# How does the average voltage of NaₓV₂(PO₄)₃ scale with Hubbard U?

I have DFT+U total energies for $x_1=1$ and $x_2=3$. How do I get the average voltage against Na metal, how does it respond to $U$ when $U$ is small or large, and when do pressure and temperature matter?

## Answer

**Voltage and slope.** Energies are per formula unit, $e>0$, and $h=x_2-x_1$. Neglecting pressure and thermal terms,

$$V=-\frac{E(x_2)-E(x_1)-hE_{\rm Na}}{he}.$$

Let each $E(x;U)$ be minimised over electronic state and geometry, with the same $U$ and projector definition at both ends and no Hubbard term on Na metal. The Dudarev term is $(U/2)F$, where $F=\mathrm{Tr}[n(1-n)]$ is summed over spins and vanadium sites. By Hellmann–Feynman, $dE/dU=F/2$ where the minimiser varies smoothly, so

$$\frac{dV}{dU}=\frac{F(x_1)-F(x_2)}{2he}.$$

Since $F$ is dimensionless, the slope has units of V/eV. The model below supplies $F(U)$.

**Model.** Formal charges Na⁺ and PO₄³⁻ give vanadium the charge $(9-x)/2$ and $(1+x)/2$ d electrons. The two vanadium sites then have $M=19-x$ empty d spin-orbitals: $M_1=$ 18 and $M_2=$ 16. Let each mix with one filled ligand orbital, through hopping $t>0$ and with the d level higher by $\Delta>0$. A filled d orbital with a filled partner has $n=1$ and adds nothing to $F$.

With d occupation $n=\sin^2(\varphi/2)$, one channel has energy

$$\epsilon=\frac{\Delta}{2}(1-\cos\varphi)-t\sin\varphi+\frac U8\sin^2\varphi .$$

Once minimised over $\varphi$, $\epsilon/\Delta$ is a function of $U/\Delta$ and $t/\Delta$. For $4t\ll U+2\Delta$, the minimum lies at $\varphi\simeq4t/(U+2\Delta)$. The error in this angle is of order $t^3$, which changes the energy at order $t^6$, so inserting the angle gives

$$\epsilon=-\frac{2t^2}{U+2\Delta}+\frac{16\Delta t^4}{(U+2\Delta)^4}+O(t^6).$$

At order $t^2$, $n(1-n)=4t^2/(U+2\Delta)^2$, and $U$ raises the channel energy by

$$g=\frac{t^2U}{\Delta(U+2\Delta)},\qquad V(U)-V(0)=\frac{M_1g_1-M_2g_2}{he}.$$

**Small and large $U$.** The crossover of each channel is $U=2\Delta$:

- Small $U$: $g=\dfrac{t^2U}{2\Delta^2}\left(1-\dfrac{U}{2\Delta}+\dots\right)$.
- Large $U$: $g=\dfrac{t^2}{\Delta}-\dfrac{2t^2}{U}+\dots$

The voltage therefore starts linearly and saturates. Because $M_1-M_2=h$, its approach to the plateau is $-2t^2/(eU)$, independent of $h$ and of both $\Delta$ values.

The linear start and the saturation are plotted for $x=1$ to 3, with assumed values $t=$ 0.5 eV, $\Delta_1=$ 4 eV and $\Delta_2=$ 5 eV held fixed. The order-$t^2$ shift leaves the straight line well before the channel crossovers and then slowly approaches its plateau. Full minimisation gives the same shape, slightly lower.

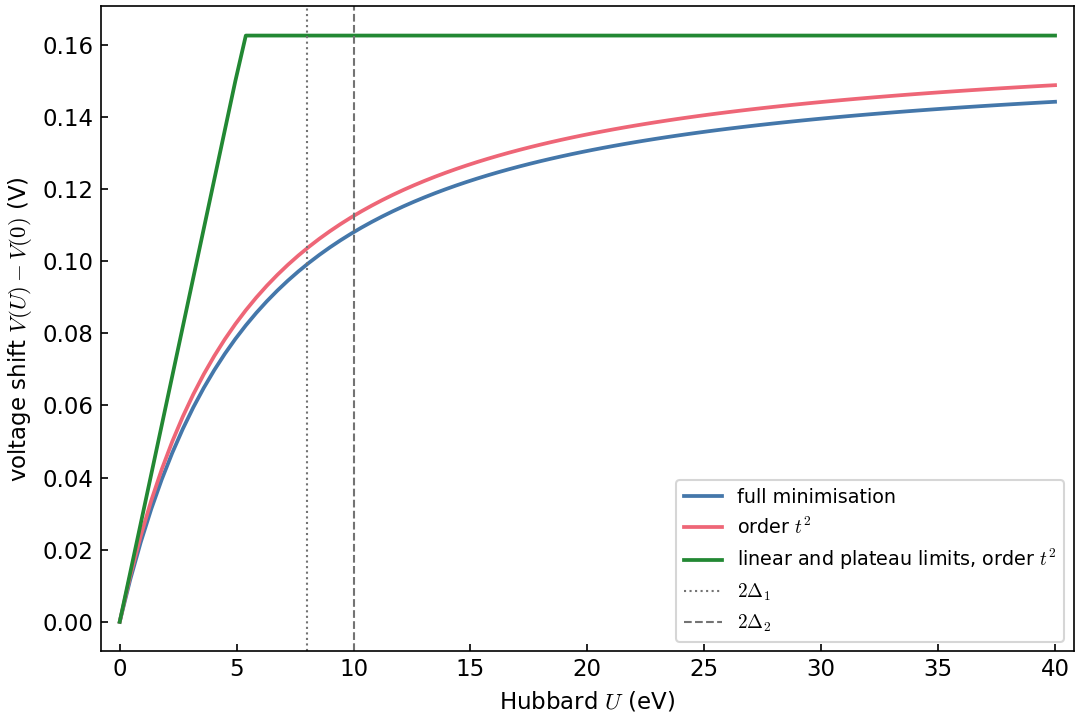

**Small and large $t/\Delta$.** At $U=0$ the minimum gives, for any $t$,

$$n(1-n)=\frac{t^2}{\Delta^2+4t^2}.$$

This is $(t^2/\Delta^2)(1-4t^2/\Delta^2+\dots)$ for weak mixing and $1/4-\Delta^2/(16t^2)+\dots$ for strong mixing, with the crossover at $t=\Delta/2$. At $\Delta=0$, $n(1-n)$ stays at $1/4$ up to $U=4t$, then falls as $4t^2/U^2$.

**Narrow and wide intervals.** If $E(x)$ is smooth, the local voltage is $V_{\rm loc}(x)=[E_{\rm Na}-E'(x)]/e$, and $V$ is its mean over the interval. Expanding about the midpoint $x_m$,

$$V=V_{\rm loc}(x_m)+\frac{h^2}{24}V_{\rm loc}''(x_m)+\dots$$

The two terms are equal in size at $h=\sqrt{24|V_{\rm loc}/V_{\rm loc}''|}$, if $V_{\rm loc}''\neq0$. For wide intervals, use the endpoint energies.

**Numbers for $x=1$ to 3.** These are model values. I assume $t=$ 0.5 eV, $\Delta_1=$ 4 eV, $\Delta_2=$ 5 eV, $U=$ 4 eV, and a reaction energy $E(3)-E(1)-2E_{\rm Na}=$ −6.4 eV at $U=0$.

| Quantity | Value |
|---|---|
| $V(0)$ | 3.20 V |
| Channel crossovers $2\Delta_1$, $2\Delta_2$ | 8.00 eV, 10.0 eV |
| Slope at $U=0$, order $t^2$ | 0.0303 V/eV |
| Shift at chosen $U$, order $t^2$ | 0.0732 V |
| Same, through order $t^4$ | 0.0691 V |
| Same, full minimisation | 0.0693 V |
| Plateau shift, order $t^2$ | 0.163 V |

The chosen $U$ lies below both crossovers. Full minimisation gives $V(U)=$ 3.27 V.

**Pressure and temperature.** Keep the internal energies equal to $E$, but restore $pv$ and $-Ts$ in the Gibbs energy. With $\Delta v$ and $\Delta s$ the reaction volume and entropy per inserted Na, the voltage changes by $(-p\Delta v+T\Delta s)/e$. Each correction is linear in $p$ or $T$ at fixed $\Delta v$ and $\Delta s$.

For assumed magnitudes $|\Delta v|=$ 20 Å³ and $|\Delta s|=k_{\rm B}$:

- At 10⁵ Pa, the pressure term is 1.25 × 10⁻⁵ V.
- At 300 K, the entropy term is 0.0259 V.
- They are equal in size at $p=k_{\rm B}T/|\Delta v|=$ 2.07 × 10⁸ Pa.
- The order-$t^2$ Hubbard shift equals the entropy term at $U=$ 0.987 eV. Above that value, the Hubbard shift is the larger of the two in this model.